Overlay estimate from alternating linewidths

STATEMENT

Two exposures, A and B, each print a grating of period 2p. Grating B is meant to sit midway between the features of grating A, and δ is its displacement from that position. The finished pattern then has two alternating classes of gaps between printed features. Let X̄ be the mean width of N odd gaps, each running from an A feature to the next B feature in the +x direction, and let Ȳ be the mean width of N even gaps, each running from a B feature to the next A feature. Then

δ̂ = (X̄ − Ȳ)/2

is an unbiased estimate of δ. The mean feature widths of both exposures cancel from it, whether or not they are equal. If the widths of the 2N gaps are uncorrelated and each has standard deviation s about its class mean, the standard error of the estimate is

SE(δ̂) = s/√(2N).

No linear unbiased estimate formed from the same 2N widths has a smaller standard error.

In trench tone the printed features are trenches and the gaps are the lines left between them, so X̄ and Ȳ are mean linewidths. In line tone the printed features are lines, for instance gates, and the gaps are spaces. The proof uses the positions of the edges alone and covers both tones.

CONVENTIONS AND PREMISES

The x axis runs across the grating. A positive δ means that B is displaced towards +x relative to A. The centre of a feature is the midpoint between the mean positions of its two edges. A standard error is the standard deviation of an estimate.

(a) Feature A_n has its centre at 2pn and feature B_n has its centre at 2pn + p + δ, with n an integer.

(b) The mean feature widths are wA and wB. Their average is w = (wA + wB)/2.

(c) Neighbouring features do not merge: |δ| < p − w.

(d) Each measured gap width is its mean plus a local deviation. The deviations have mean zero and variance s², and they are uncorrelated between gaps.

PROOF

Step 1: the two mean gap widths. The odd gap number n starts at the right edge of A_n, at 2pn + wA/2, and ends at the left edge of B_n, at 2pn + p + δ − wB/2. Its mean width is the difference:

μ_odd = p + δ − w.

The even gap number n starts at the right edge of B_n, at 2pn + p + δ + wB/2, and ends at the left edge of A_(n+1), at 2p(n + 1) − wA/2. Its mean width is

μ_even = p − δ − w.

Premise (c) makes both widths positive. A displacement of B widens one class by δ and narrows the other by the same amount.

Step 2: isolating the offset. Subtraction removes p and w:

μ_odd − μ_even = 2δ.

Half the difference is therefore δ. Each gap is bounded by one A edge and one B edge, so wA and wB enter both classes through the same average w. This is why even unequal widths cancel. Addition gives the complementary result (μ_odd + μ_even)/2 = p − w, which contains the widths and not the offset.

Step 3: absence of bias. Let X_n and Y_n be the measured odd and even widths, with n = 1, …, N. By premise (d) their expectations are μ_odd and μ_even. The expectation of a mean is the mean of the expectations, so

E[δ̂] = (μ_odd − μ_even)/2 = δ.

Step 4: standard error. For uncorrelated widths the variance of a sum is the sum of the variances. Hence

Var(X̄) = N s²/N² = s²/N, and likewise Var(Ȳ) = s²/N.

The two means are uncorrelated with each other, so the variance of their difference is 2s²/N. The factor 1/2 in the estimate multiplies the variance by 1/4:

Var(δ̂) = (1/4)(2s²/N) = s²/(2N).

The square root is the stated standard error. Here N counts the gaps in one class, and 2N is the total number of gaps.

Step 5: smallest variance. Write m = p − w, and take any linear estimate

T = Σ a_n X_n + Σ b_n Y_n.

With a = Σ a_n and b = Σ b_n, its expectation is

E[T] = a(m + δ) + b(m − δ) = (a + b)m + (a − b)δ.

For this to equal δ whatever the values of m and δ, the weights must satisfy a + b = 0 and a − b = 1. Thus a = 1/2 and b = −1/2. The Cauchy–Schwarz inequality gives Σ a_n² ≥ a²/N = 1/(4N), and the same bound holds for Σ b_n². Therefore

Var(T) = s²(Σ a_n² + Σ b_n²) ≥ s²/(2N).

Equality holds for a_n = 1/(2N) and b_n = −1/(2N), which are the weights in δ̂. This completes the proof.

CONSEQUENCES

Sign and labels. If the names A and B are exchanged, the odd and even classes are exchanged too, and δ̂ changes sign. The widths alone therefore give the magnitude of the estimate. Its sign requires knowledge of which features came from which exposure.

Errors of the width measurement. Suppose that every reading equals g times the true width plus a constant h. The constant cancels in the difference, and the expected estimate becomes gδ. A common additive error thus has no effect, while a scale error acts on the offset in proportion.

Variation along the grating. Let the offset of B_n be δ_n, and let the mean widths of A_n and B_n be wA_n and wB_n. The two gaps flanking B_n then have mean widths whose difference is

2δ_n + (wA_(n+1) − wA_n)/2.

The width of B_n has cancelled, since it narrows both gaps equally. Summing over n = 1, …, N and dividing by 2N gives

E[δ̂] = (1/N) Σ δ_n + (wA_(N+1) − wA_1)/(4N).

The A widths telescope, so that just the first and last of them remain. If these two are equal, the estimate is unbiased for the mean offset over the measured B features.

WHAT THE ASSUMPTION OF UNCORRELATED GAPS MEANS

Neighbouring gaps share a printed feature, so premise (d) is a condition on the two edges of that feature. To express it, number the features 1, …, 2N + 1 from left to right, starting with an A feature. Let l_k and r_k be the local deviations of the left and right edges of feature k, both counted positive towards +x. Let every edge deviation have mean zero and variance σ², let the two edges of one feature have correlation coefficient c, and let edges of different features be uncorrelated.

Gap k lies between features k and k + 1. Its width deviation is

ε_k = l_(k+1) − r_k.

These two edges belong to different features, so the variance of ε_k is 2σ² = s², independent of c. Consecutive gaps share feature k + 1, which gives

Cov(ε_k, ε_(k+1)) = −Cov(l_(k+1), r_(k+1)) = −cσ² = −cs²/2.

Gaps further apart share no feature and are uncorrelated. The error of the estimate is the alternating sum

δ̂ − δ = (1/(2N)) (ε_1 − ε_2 + ε_3 − … − ε_(2N)).

Its variance has 2N diagonal terms s². It also has 2N − 1 neighbouring pairs. Each pair enters with opposite signs and counts twice, so it contributes 2 · (−1) · (−cs²/2) = cs². Hence

Var(δ̂) = [2N s² + (2N − 1)c s²]/(4N²) = (s²/(2N)) [1 + c(2N − 1)/(2N)].

Three cases show the content of this formula.

c = 0: the two edges of a feature fluctuate without correlation. The neighbouring gaps are then uncorrelated, and SE(δ̂) = s/√(2N) follows.

c = 1: each feature shifts as a whole. One neighbouring gap widens while the other narrows, which imitates an overlay offset. The variance is larger than in the uncorrelated case by the factor 2 − 1/(2N).

c = −1: each feature changes its width symmetrically about a fixed centre. Both neighbouring gaps change alike, and the alternating sum cancels except at its two ends. The standard error is s/(2N).

The standard error falls much faster with N for c = −1 than for c = 0 or c = 1, whose curves run nearly parallel at large N. The plot shows SE(δ̂) in units of s against the number N of gaps in each class, with c held fixed along each curve.

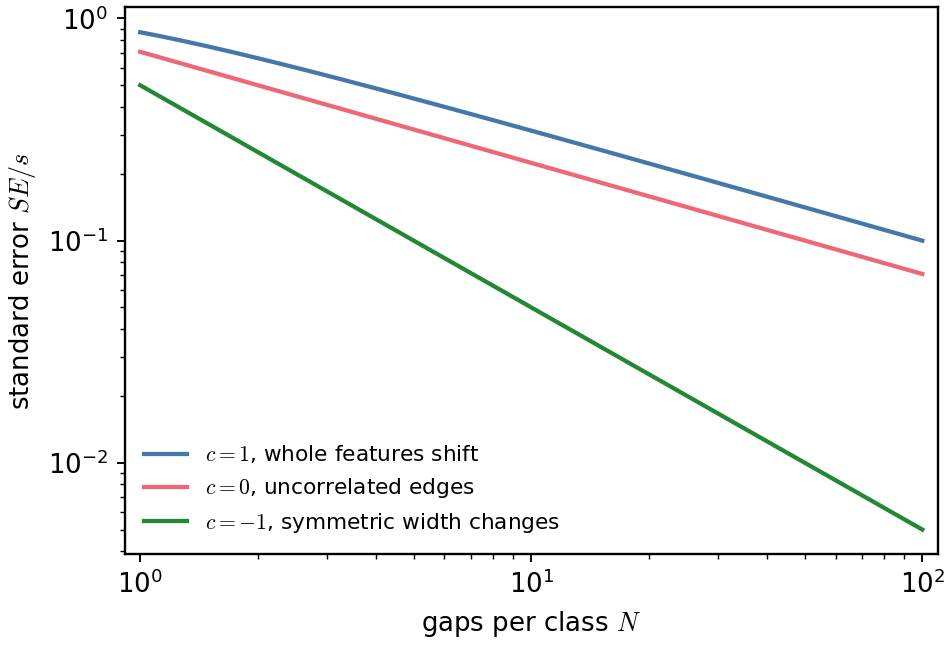

NUMERICAL ILLUSTRATION: GATE SPACES IN LINE TONE

Gates are printed alternately by exposures A and B, and the spaces between them are measured. The local standard deviation is s = 1.5 nm, and each class contains N = 30 spaces. For this example the mean widths are set to X̄ = 33.4 nm for the spaces from an A gate to the next B gate, and Ȳ = 30.8 nm for the spaces from a B gate to the next A gate.

The overlay estimate is

δ̂ = (X̄ − Ȳ)/2 = 1.30 nm.

The positive sign means that the B gates are displaced towards +x. With uncorrelated spaces the standard error is

SE(δ̂) = s/√(2N) = 0.194 nm.

The estimate thus lies 6.7 standard errors from zero. If the same s came entirely from shifts of whole gates, c = 1, the standard error would be 0.273 nm.